# Angle-resolved Klein tunnelling of massless fermions

**Lecturer:** Consider an electron confined to the $xy$ plane of an HgTe well and sent at an oblique angle against a potential barrier. The model has these premises. The electron is a single particle with two components, and its Hamiltonian is

$$H=\hbar v\,(\sigma_x\hat k_x+\sigma_y\hat k_y)+V(x),\qquad \hat{\mathbf k}=-i\nabla,\quad v>0 .$$

The potential is real and multiplies the unit matrix. It equals $V_0$ for $0<x<D$ and zero elsewhere.

**Student:** Where is the well in that? I see no thickness.

**Lecturer:** The thickness enters through a term that is absent. A gap between the two subbands would appear as $m\sigma_z$. I take a well of 6.3 nm and make it a premise that this is the critical thickness, so that $m=0$. The two components are then the amplitudes on two subbands that touch at $\mathbf k=0$. Terms of second order in $\mathbf k$ are left out of the model.

**Student:** An electron has spin. Two subbands with two spin states make four components, and you wrote two.

**Lecturer:** The premise for the other two is that they form an uncoupled block, the time-reversed partner of the first. Its kinetic part is the complex conjugate of the first one at $-\mathbf k$. Since $\sigma_x^*=\sigma_x$ and $\sigma_y^*=-\sigma_y$, this is $\hbar v(-\sigma_xk_x+\sigma_yk_y)$. Now conjugate with $\sigma_y$:

$$\sigma_y(-\sigma_xk_x+\sigma_yk_y)\sigma_y=\sigma_xk_x+\sigma_yk_y .$$

The potential commutes with $\sigma_y$. The blocks are therefore unitarily equivalent at the same $k_y$ and have the same transmission. One block is enough.

## From the Hamiltonian to a transfer matrix

**Student:** Then I would write plane waves in three regions and match them. Four equations, four unknowns.

**Lecturer:** That works. There is a shorter way that also covers decaying waves. The potential does not depend on $y$, so $k_y$ is conserved and $\psi=e^{ik_yy}\chi(x)$. Define

$$\varepsilon(x)=\frac{E-V(x)}{\hbar v},\qquad u=\frac{V_0}{\hbar v}.$$

The equation $H\psi=E\psi$ becomes $-i\sigma_x\chi'+k_y\sigma_y\chi=\varepsilon\chi$. Multiply by $i\sigma_x$ and use $\sigma_x\sigma_y=i\sigma_z$:

$$\chi'=M\chi,\qquad M=i\varepsilon\,\sigma_x+k_y\,\sigma_z .$$

**Student:** What do I match at the edges? In the Schrödinger problem I match the function and its derivative.

**Lecturer:** Here the equation is of first order. Integrate it across an edge: $M$ is bounded, so the integral over a shrinking interval vanishes and $\chi$ is continuous. The derivative $M\chi$ jumps where $\varepsilon$ jumps, so no condition is imposed on it.

Inside the barrier $M$ is constant, hence $\chi(0)=e^{-MD}\chi(D)$. Because $\sigma_x$ and $\sigma_z$ anticommute, the cross terms in $M^2$ cancel:

$$M^2=(k_y^2-\varepsilon^2)\,\mathbb 1=-q^2\,\mathbb 1,\qquad q^2=\varepsilon^2-k_y^2 .$$

Split the exponential series into even and odd powers. The even ones sum to a cosine, the odd ones to a sine:

$$e^{-MD}=\cos(qD)\,\mathbb 1-\frac{\sin(qD)}{q}\,M .$$

**Student:** And if $|k_y|>|\varepsilon|$? Then $q$ is imaginary.

**Lecturer:** Both $\cos(qD)$ and $\sin(qD)/q$ are even in $q$, so their series contain $q^2$ alone. They stay real for either sign of $q^2$. With $q=i\eta$ they become $\cosh(\eta D)$ and $\sinh(\eta D)/\eta$, and at $q=0$ they are $1$ and $D$.

## The waves outside

**Lecturer:** Outside, let $E=s\hbar vk$ with $k>0$ and band sign $s=\pm1$. For a wave vector $(k_x,k_y)$ the lower row of the eigenvalue equation fixes the ratio of the lower to the upper component as $s(k_x+ik_y)/k$.

**Student:** So the incoming wave has $k_x>0$.

**Lecturer:** For $s=+1$, yes. In general the incoming wave is the one whose velocity points to $+x$. The velocity operator is $i[H,x]/\hbar=v\sigma_x$, and its mean in a plane wave is $vsk_x/k$. Incidence from the left therefore requires $sk_x>0$. Define the incidence angle by

$$\sin\varphi=\frac{k_y}{k},\qquad -\frac{\pi}{2}<\varphi<\frac{\pi}{2},\qquad k_x=sk\cos\varphi .$$

This convention gives $\varphi$ the sign of $k_y$. The incident and reflected spinors are

$$u_+=\begin{pmatrix}1\\ e^{is\varphi}\end{pmatrix},\qquad u_-=\begin{pmatrix}1\\ -e^{-is\varphi}\end{pmatrix}.$$

The second follows from the first by $k_x\to-k_x$. The edge values are

$$\chi(0)=u_++r\,u_-,\qquad \chi(D)=\tau\,u_+,$$

where $\tau$ contains the phase $e^{ik_xD}$ of the transmitted wave.

**Student:** Before you call $|\tau|^2$ a probability, show me that nothing is lost.

**Lecturer:** The current along $x$ is $v\chi^\dagger\sigma_x\chi$. Its derivative contains $\sigma_xM+(\sigma_xM)^\dagger$. From $\sigma_x\sigma_z=-i\sigma_y$,

$$\sigma_xM=i\varepsilon-ik_y\sigma_y ,$$

which is anti-Hermitian for real $\varepsilon$ and $k_y$. The sum vanishes and the current is the same at every $x$. The spinors give

$$u_+^\dagger\sigma_xu_+=2\cos\varphi,\qquad u_-^\dagger\sigma_xu_-=-2\cos\varphi,\qquad u_+^\dagger\sigma_xu_-=0 .$$

Equating the currents at $0$ and $D$ yields $1-|r|^2=|\tau|^2$. The transmission probability, transmitted over incident current, is $T=|\tau|^2$, and the reflection probability is $|r|^2=1-T$.

## Solving for the transmission

**Student:** You still have two unknowns, $r$ and $\tau$.

**Lecturer:** The vanishing cross term removes $r$. Start from $u_++ru_-=\tau e^{-MD}u_+$ and multiply from the left by $u_+^\dagger\sigma_x$:

$$2\cos\varphi=\tau\left[2\cos\varphi\cos(qD)-\frac{\sin(qD)}{q}\,u_+^\dagger\sigma_xMu_+\right].$$

With $u_+^\dagger u_+=2$ and $u_+^\dagger\sigma_yu_+=2s\sin\varphi$, the last factor is $2i(\varepsilon-sk_y\sin\varphi)$. Therefore

$$\frac1\tau=\cos(qD)-i\,\frac{\sin(qD)}{q}\,\frac{\varepsilon-sk_y\sin\varphi}{\cos\varphi}.$$

The two terms are a real and an imaginary number, so

$$\frac1T=\cos^2(qD)+\frac{\sin^2(qD)}{q^2}\,\frac{(\varepsilon-sk_y\sin\varphi)^2}{\cos^2\varphi}.$$

**Student:** I expected a refraction angle.

**Lecturer:** It exists when the wave inside propagates, $|k_y|<|\varepsilon|$. Write $\varepsilon=s'\kappa$ with $\kappa>0$ and band sign $s'=\pm1$, and define

$$\sin\theta=\frac{k_y}{\kappa},\qquad -\frac{\pi}{2}<\theta<\frac{\pi}{2},\qquad q=\kappa\cos\theta>0 .$$

Conservation of $k_y$ is the refraction law $k\sin\varphi=\kappa\sin\theta$. Substitute:

$$\frac{\varepsilon-sk_y\sin\varphi}{q\cos\varphi}=\frac{s'-s\sin\varphi\sin\theta}{\cos\varphi\cos\theta}=s'\,\frac{1-ss'\sin\varphi\sin\theta}{\cos\varphi\cos\theta}.$$

The last step uses $s'^2=1$. Squaring removes the prefactor $s'$, and the angle-resolved transmission is

$$\boxed{T=\frac{\cos^2\varphi\cos^2\theta}{\cos^2\varphi\cos^2\theta\cos^2(qD)+\sin^2(qD)\,(1-ss'\sin\varphi\sin\theta)^2}}$$

**Student:** I object to the angle. If $s=1$ and $s'=-1$, the velocity inside is opposite to the wave vector. Your $\theta$ cannot be the direction of the beam.

**Lecturer:** Correct, it is defined by the wave number. The velocity inside is $vs'(q_x,k_y)/\kappa$. For $s'=-1$ the forward-moving wave has $q_x=-q$, and its velocity is $v(\cos\theta,-\sin\theta)$. The incident velocity is $v(\cos\varphi,\sin\varphi)$. The beam thus crosses to the other side of the normal. The result for $T$ needs no change, because the transfer matrix contains both waves $\pm q$ and is even in $q$.

## A form that shows where the barrier is transparent

**Student:** The boxed formula hides its own message. When is $T=1$?

**Lecturer:** Return to the expression before the angles and replace $\cos^2(qD)$ by $1-\sin^2(qD)$:

$$\frac1T=1+\frac{\sin^2(qD)}{q^2}\,\frac{(\varepsilon-sk_y\sin\varphi)^2-q^2\cos^2\varphi}{\cos^2\varphi}.$$

Insert $q^2=\varepsilon^2-k_y^2$ and expand the numerator:

$$\varepsilon^2-2s\varepsilon k_y\sin\varphi+k_y^2\sin^2\varphi-(\varepsilon^2-k_y^2)(1-\sin^2\varphi)=(\varepsilon\sin\varphi-sk_y)^2 .$$

Since $\sin\varphi=k_y/k$ and $\varepsilon=sk-u$, the bracket is $\varepsilon\sin\varphi-sk_y=(k_y/k)(\varepsilon-sk)=-k_yu/k$. With $k_x^2=k^2\cos^2\varphi$,

$$T=\left[1+\left(\frac{k_yu}{k_x}\right)^2\frac{\sin^2(qD)}{q^2}\right]^{-1}.$$

This form holds for either sign of $q^2$. For a decaying wave, $\sin^2(qD)/q^2$ is $\sinh^2(\eta D)/\eta^2$.

For $V_0\neq0$ and $D>0$, the added term vanishes in two cases. One is $k_y=0$, normal incidence. The other is $qD=n\pi$ with $n=1,2,\dots$, where the waves inside fit the width. A decaying wave allows no zero of the second kind, because $\sinh(\eta D)/\eta>0$.

## Normal incidence on any potential

**Student:** The first case could be an accident of the rectangular shape. Smooth the edges and I would expect some reflection.

**Lecturer:** Let $V(x)$ be any real, integrable profile on a finite interval, with constant values on both sides that differ from $E$. At $k_y=0$ the Hamiltonian is $\hbar v\sigma_x\hat k_x+V(x)$, and it commutes with $\sigma_x$. The equation of motion is $\chi'=i\varepsilon(x)\sigma_x\chi$. The incident wave has velocity $+v$, which means $\sigma_x=+1$. Its solution is

$$\chi(x)=\exp\!\left(i\int_0^x\varepsilon(x')\,dx'\right)\frac{1}{\sqrt2}\begin{pmatrix}1\\1\end{pmatrix}.$$

The modulus is constant. A reflected wave has velocity $-v$ and $\sigma_x=-1$, and this solution contains none. Hence $r=0$ and $T=1$.

**Student:** But inside a high barrier $\varepsilon$ is negative. The phase runs backwards. Doesn't that mean the particle turned round?

**Lecturer:** The phase gives the wave number, which is negative there. The velocity is $v\langle\sigma_x\rangle=+v$ throughout. A state in the lower band with negative wave number moves to the right. If $\varepsilon$ passes through zero on the way, the solution stays regular, since the exponent contains an integral of $\varepsilon$ and no division by it.

**Student:** Then why does the protection fail at an angle?

**Lecturer:** Compute the commutator with $k_y$ retained:

$$[\sigma_x,H]=2i\hbar v k_y\,\sigma_z .$$

It is nonzero for $k_y\neq0$, so $\sigma_x$ is no longer conserved. A gap term adds $[\sigma_x,m\sigma_z]=-2im\sigma_y$, which is nonzero even at $k_y=0$. This is where the premise of critical thickness enters the proof.

## Numbers for the model well

**Student:** Give me a case where the sign $ss'$ matters. I want to see that it is more than bookkeeping.

**Lecturer:** Use the same model of the 6.3 nm well, with an assumed velocity $v$ of 5 × 10⁵ m/s. Let the energy be 20 meV above the touching point outside, the incidence angle 30° and the width $D$ of the potential region 40 nm. Compare two potentials: a barrier of 60 meV and a trough of −20 meV.

**Student:** Those have different depths. How is that a fair comparison?

**Lecturer:** Look at $E-V_0$. It is −40 meV in the barrier and 40 meV in the trough. The magnitudes agree, so $\kappa$, $\theta$ and $q$ agree. The band sign $s'$ differs.

First the common quantities. Outside, $k=E/(\hbar v)$ is 0.0608 nm⁻¹, and $k_y=k\sin\varphi$ is 0.0304 nm⁻¹. Inside, $\kappa$ is 0.122 nm⁻¹. The refraction law gives $\theta$ = 14.5°, and $q=\kappa\cos\theta$ is 0.118 nm⁻¹. The phase $qD$ is 4.71 rad.

Now insert these into the boxed formula with $s=+1$:

| Potential | $V_0$ (meV) | $s'$ | $1-ss'\sin\varphi\sin\theta$ | $T$ | $1-T$ |
|---|---|---|---|---|---|
| Barrier | 60 | $-1$ | 1.12 | 0.556 | 0.444 |
| Trough | −20 | $+1$ | 0.875 | 0.918 | 0.0816 |

**Student:** The barrier reflects more, although the wave numbers are identical. Can I check the ratio without repeating the calculation?

**Lecturer:** Use the second form. The ratio of reflected to transmitted current is

$$\frac{1-T}{T}=\left(\frac{k_yu}{k_x}\right)^2\frac{\sin^2(qD)}{q^2}.$$

Everything except $u^2$ is common to the two rows. The ratios must therefore differ by the factor $(V_0^{\rm barrier}/V_0^{\rm trough})^2$, which is 9.0. The table entries give 9.0.

The barrier transmits less than the trough at every oblique angle, while both curves start from $T=1$ at normal incidence and fall to zero towards grazing incidence. Plotted is $T$ against $\varphi$ for the two potentials, with the energy fixed at 20 meV, the width at 40 nm and the assumed velocity at 5 × 10⁵ m/s. The vertical line marks the table's angle of 30°.

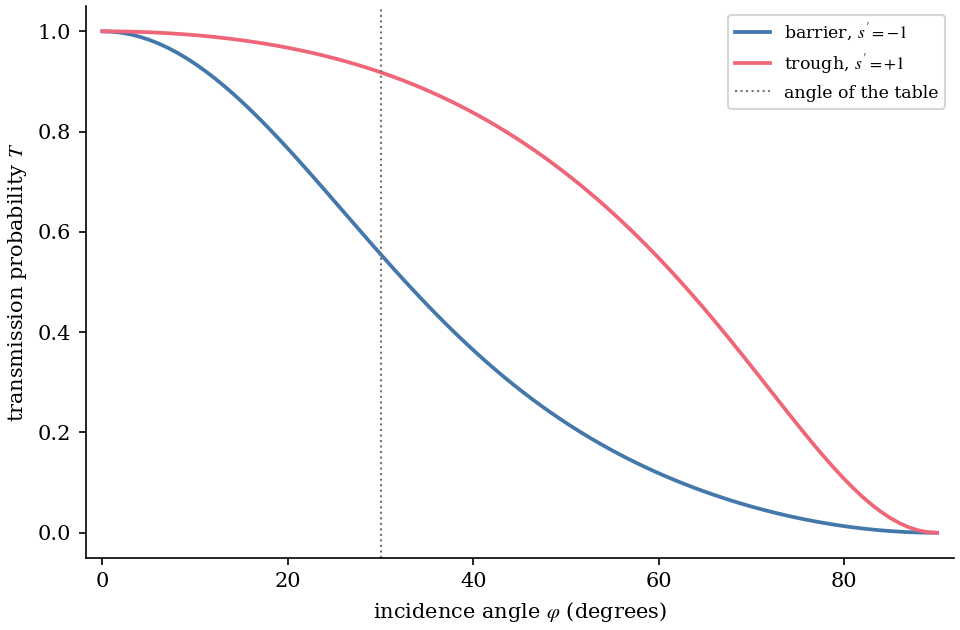

**Student:** And if I want the barrier transparent at this same angle?

**Lecturer:** Set $qD=\pi$. The smallest such width is $D=\pi/q$, or 26.7 nm. At normal incidence no width has to be chosen: $k_y=0$ gives $T=1$ for both potentials. With the assumed velocity, the barrier of 40 nm at 30° transmits the fraction $T$ = 0.556. This is the result of the model well.